PROBLEM

Fermions in two leads α = L, R enter a finite central region, which may contain interactions.
(a) Show that the steady state has the density operator ρ = exp[−β(H − Y)]/Z with [H, Y] = 0, and construct Y.
(b) For quadratic H, express Y through Lippmann-Schwinger operators and recover G^< = G^R Σ^< G^A.
(c) Find the current of a symmetric interacting resonant level model to first order in its interaction U, and evaluate it.

CONVENTIONS AND PREMISES

ħ = 1 except in current formulas. The fermions are spinless. The lead Hamiltonian is H_0 = Σ ε_k c†_{kα} c_{kα}, and Y_0 = Σ_α μ_α N_α, so [H_0, Y_0] = 0. The full H = H_0 + H_C + H_T contains the central region and the tunnelling, and it conserves the total particle number.

Initially the central region is empty and the leads have the density operator ρ_0 = exp[−β(H_0 − Y_0)]/Z, with one common β. The map J_0 takes a lead state to the same state with an empty central region.

P1. On every sector of finite particle number, W(t) = e^{−iHt} J_0 e^{iH_0 t} converges strongly to Ω as t → ∞.
P2. Ω maps the lead Fock space onto the whole Fock space. (There are no bound states.)
P3. For infinite leads, a density operator stands for the expectation values it assigns to local operators. Lead length goes to infinity before t, and in these expectation values W(t) may then be replaced by Ω.

SOLUTION (a)

Step 1: Ω is unitary. Each W(t) preserves norms, hence so does Ω. With P2, Ω†Ω = 1 and ΩΩ† = 1.

Step 2: intertwining. Shifting t by s in the limit gives
e^{−iHs} Ω = lim e^{−iH(t+s)} J_0 e^{iH_0(t+s)} e^{−iH_0 s} = Ω e^{−iH_0 s}.
Differentiation at s = 0 gives HΩ = ΩH_0, that is, H = ΩH_0Ω†.

Step 3: the operator Y. Define Y = ΩY_0Ω†. Then
[H, Y] = Ω[H_0, Y_0]Ω† = 0.

Step 4: the density operator. Since ρ_0 commutes with H_0,
ρ(t) = e^{−iHt} J_0 ρ_0 J_0† e^{iHt} = W(t) ρ_0 W(t)†.
By P3 the steady state is Ωρ_0Ω†. A unitary map passes through a function of commuting operators, so
ρ = exp[−β(ΩH_0Ω† − ΩY_0Ω†)]/Z = exp[−β(H − Y)]/Z.

Step 5: the form with η. Let Y(t) = e^{−iHt} Y_0 e^{iHt} and
Y_η = η ∫_0^∞ dt e^{−ηt} Y(t), η > 0.
Since dY/dt = −i[H, Y(t)], integration by parts gives
[H, Y_η] = iη(Y_η − Y_0).
With n particles, Y_0 and Y_η have norms of at most n max|μ_α|. The commutator is therefore bounded by 2ηn max|μ_α| and vanishes as η → 0.

The limit of Y_η is Y. To see this, write a state as φ = Ωχ. By P1, e^{iHt}φ − J_0 e^{iH_0 t}χ → 0. Hence Y(t)φ approaches e^{−iHt} J_0 e^{iH_0 t} Y_0χ, which tends to ΩY_0χ = Yφ. The exponential average of a convergent function has the same limit.

SOLUTION (b)

Let H be quadratic with one-particle matrix h = h_0 + h_C + v + v†, where v takes lead states to central orbitals. Let the coupling have finite rank, and let h, and h_0 on the lead states, have purely absolutely continuous spectra. The Kato-Rosenblum theorem then gives P1 and P2 for the one-particle limit ω of e^{−iht} e^{ih_0 t} on lead states, and hence for the many-particle Ω built from it.

Step 6: scattering states. Statements about a single k are understood under an integral over wave packets. The exponential average gives
|ψ_{kα}⟩ = η ∫_0^∞ dt e^{−ηt} e^{−i(h−ε_k)t} |kα⟩ = iη (ε_k − h + iη)^{−1} |kα⟩.
Because h_0|kα⟩ = ε_k|kα⟩ and h_C|kα⟩ = 0, one has iη|kα⟩ = (ε_k − h + iη)|kα⟩ + v|kα⟩. Therefore
|ψ_{kα}⟩ = |kα⟩ + (ε_k − h + iη)^{−1} v|kα⟩,
the Lippmann-Schwinger state. Its amplitude on central orbital i is [G^R(ε_k) v|kα⟩]_i.

Step 7: operators. From e^{iH_0 t} c†_{kα} = e^{iε_k t} c†_{kα} e^{iH_0 t} follows
W(t) c†_{kα} = (e^{iε_k t} e^{−iHt} c†_{kα} e^{iHt}) W(t).
The bracket creates a particle in e^{−i(h−ε_k)t}|kα⟩, so the limit is Ωc†_{kα} = ψ†_{kα}Ω. Thus
H = Σ ε_k ψ†_{kα} ψ_{kα}, Y = Σ μ_α ψ†_{kα} ψ_{kα}.
The ψ obey canonical anticommutation relations because Ω is unitary. With these sums ρ is a product over modes, and
⟨ψ†_{kα} ψ_{k'α'}⟩ = δ_{kk'} δ_{αα'} f_α(ε_k), f_α(ε) = 1/(e^{β(ε−μ_α)} + 1).

P3 is a consequence here. The initial lead correlation matrix f is bounded and commutes with h_0, so e^{−iht} f e^{iht} converges to ωfω† by the argument of step 5. Wick's theorem supplies all higher correlations.

Step 8: the lesser function. Define G^<_{ij}(t) = i⟨d†_j(0) d_i(t)⟩ and G^<(ε) = ∫dt e^{iεt} G^<(t). Expanding d_i in the ψ, whose time factors are e^{−iε_k t}, gives
G^<_{ij}(ε) = 2πi Σ_{kα} f_α(ε_k) δ(ε − ε_k) [G^R v|kα⟩]_i [G^R v|kα⟩]*_j.
With Γ_α = 2π Σ_k v|kα⟩⟨kα|v† δ(ε − ε_k) and Σ^< = i Σ_α f_α Γ_α, this is
G^< = G^R Σ^< G^A.

SOLUTION (c)

Model. The central sites are 1, 2, 3, with the resonant level at site 2. Semi-infinite chains of hopping −J and zero site energy are attached to sites 1 (L) and 3 (R). With n_j = d†_j d_j,
H_C = −w Σ_{j=1,3} (d†_j d_2 + d†_2 d_j) + U Σ_{j=1,3} (n_2 − ½)(n_j − ½).
Take 0 < w < J and μ_L = −μ_R = eV/2 with V > 0. Here e is the elementary charge, and I is e times the particle current from left to right.

Step 9: Green's functions at U = 0. The end-site function of a chain obeys g = 1/(ε − J²g). Its retarded root for |ε| < 2J gives
J²g = (ε − iΓ)/2, Γ = √(4J² − ε²).
Let z = ε − J²g = (ε + iΓ)/2, so |z|² = J², and let D = zε − 2w². Inverting the 3×3 matrix with diagonal (z, ε, z) and neighbouring elements w yields
G_11 = (zε − w²)/(zD), G_13 = w²/(zD), G_21 = G_23 = −w/D,
|D|² = 4w⁴ + (J² − 2w²)ε².

The spectral premises of (b) hold. Inside the band |D|² is linear in ε² and lies between 4w⁴ and 4(J² − w²)², both positive. Outside the band |z| > J, so zε > 2J² > 2w² and D ≠ 0. The local resolvent elements of the isolated chains are bounded at all real energies, and thus those of h are bounded too. Both spectra are therefore purely absolutely continuous.

Step 10: bond averages. Let K_j = ⟨d†_2 d_j⟩ at U = 0. Step 8 gives
K_1 = ∫ dε/(2π) Γ [f_L G_11 G*_21 + f_R G_13 G*_23],
where all energy integrals run over |ε| < 2J. Using 1/z = z*/J²,
G_11 G*_21 = −w(ε − w²z*/J²)/|D|², G_13 G*_23 = −w³z*/(J²|D|²).

The particle current from site 1 to site 2 follows from i[H, n_2]/ħ and equals −(2w/ħ) Im K_1. Inserting Im z* = −Γ/2 and multiplying by e gives
I_0 = (e/h) ∫dε 𝒯(ε) (f_L − f_R), 𝒯 = w⁴(4J² − ε²)/(J²|D|²),
where h in the prefactor is Planck's constant.

Step 11: symmetry. Number all sites by position m, with m = 0 at the level. The map a_m → (−1)^m a†_{−m} leaves H unchanged, exchanges N_L with a constant minus N_R, and so preserves H_0 − Y_0 up to a constant. The steady state is therefore invariant. Hence ⟨n_2⟩ = ½, ⟨n_1⟩ + ⟨n_3⟩ = 1 and K_3 = K_1*. The real parts of K_1 and K_3 share one value κ. Since f_L(−ε) = 1 − f_R(ε), the real part of step 10 becomes
κ = −(w/4π) ∫dε Γ ε (f_L + f_R)/|D|².
The function f_L + f_R − 1 is odd and decreasing, so κ > 0.

Step 12: first order in U. Let A be a one-body operator and V_int the U term of H_C. Its first-order change is
δ⟨A(t)⟩ = −i ∫_0^t ds ⟨[A(t), V_int(s)]⟩,
with evolution and averages at U = 0. Split V_int(s) by Wick's theorem into a constant, a one-body part V_HF and a normal-ordered four-operator part. A can contract with two of these four operators at most, and the remaining normal-ordered pair averages to zero. Thus V_HF alone contributes.

As a further premise, let the response kernel be integrable in t − s. The averages in V_HF may then take their steady values. The density terms have coefficients U(⟨n_1⟩ + ⟨n_3⟩ − 1) and U(⟨n_2⟩ − ½), both zero. The exchange terms are
V_HF = −U Σ_{j=1,3} (K_j d†_j d_2 + K_j* d†_2 d_j).
The hoppings become w + UK_j. Their phases can be absorbed into the operators of each side, leaving N_α and H_0 unchanged, and their moduli are w + Uκ to first order.

Take A as the current operator between the left chain and site 1, which contains neither w nor U. In the steady state of the quadratic problem this current equals the one through bond 1-2. So w → w + Uκ in I_0 gives, to first order,
I = I_0 + Uκ (e/h) ∫dε (∂𝒯/∂w)(f_L − f_R),
∂𝒯/∂w = 4w³ε²(J² − w²)(4J² − ε²)/(J²|D|⁴).
Every factor of the correction except U is positive, so a repulsive U > 0 raises the current.

Step 13: numerical illustration. The model parameters are assumed: J = 100 meV, w = 30 meV and U = 10 meV, so U/J = 0.100. The conditions are T = 150 K and V = 0.04 V. The formulas give

κ = 0.182
w + Uκ = 31.8 meV
I_0 = 898 nA
I − I_0 = 64.8 nA
I = 963 nA

To first order in U, the interaction raises the current of this model by 7.21 percent.

How does the increase in current depend on the voltage? The plot shows I_0 and the first-order current I against V, with J = 100 meV, w = 30 meV, U = 10 meV and T = 150 K held fixed. The gap between the curves first widens with V and then narrows again, as I_0 levels off.

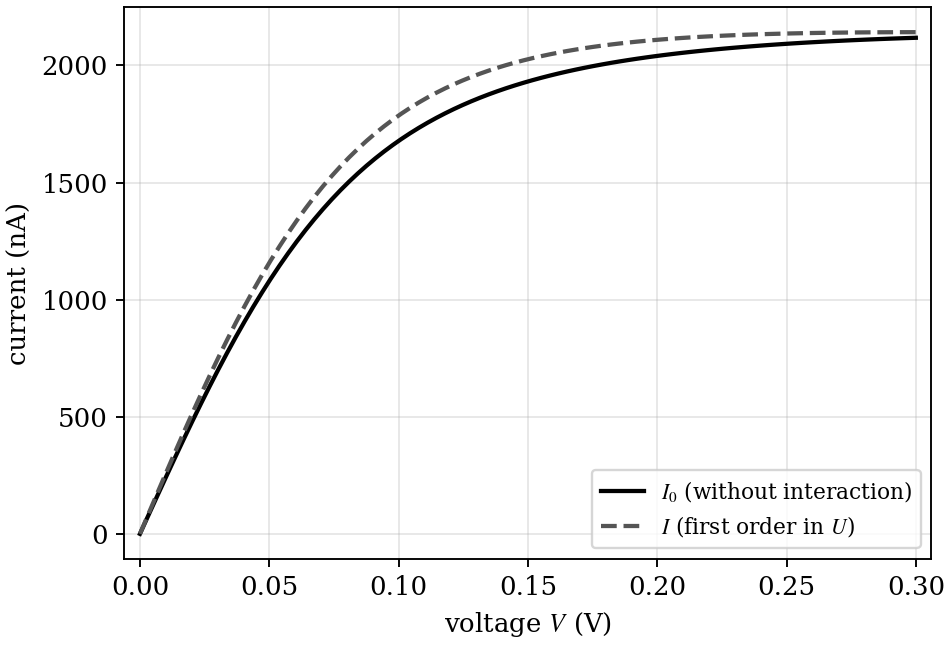

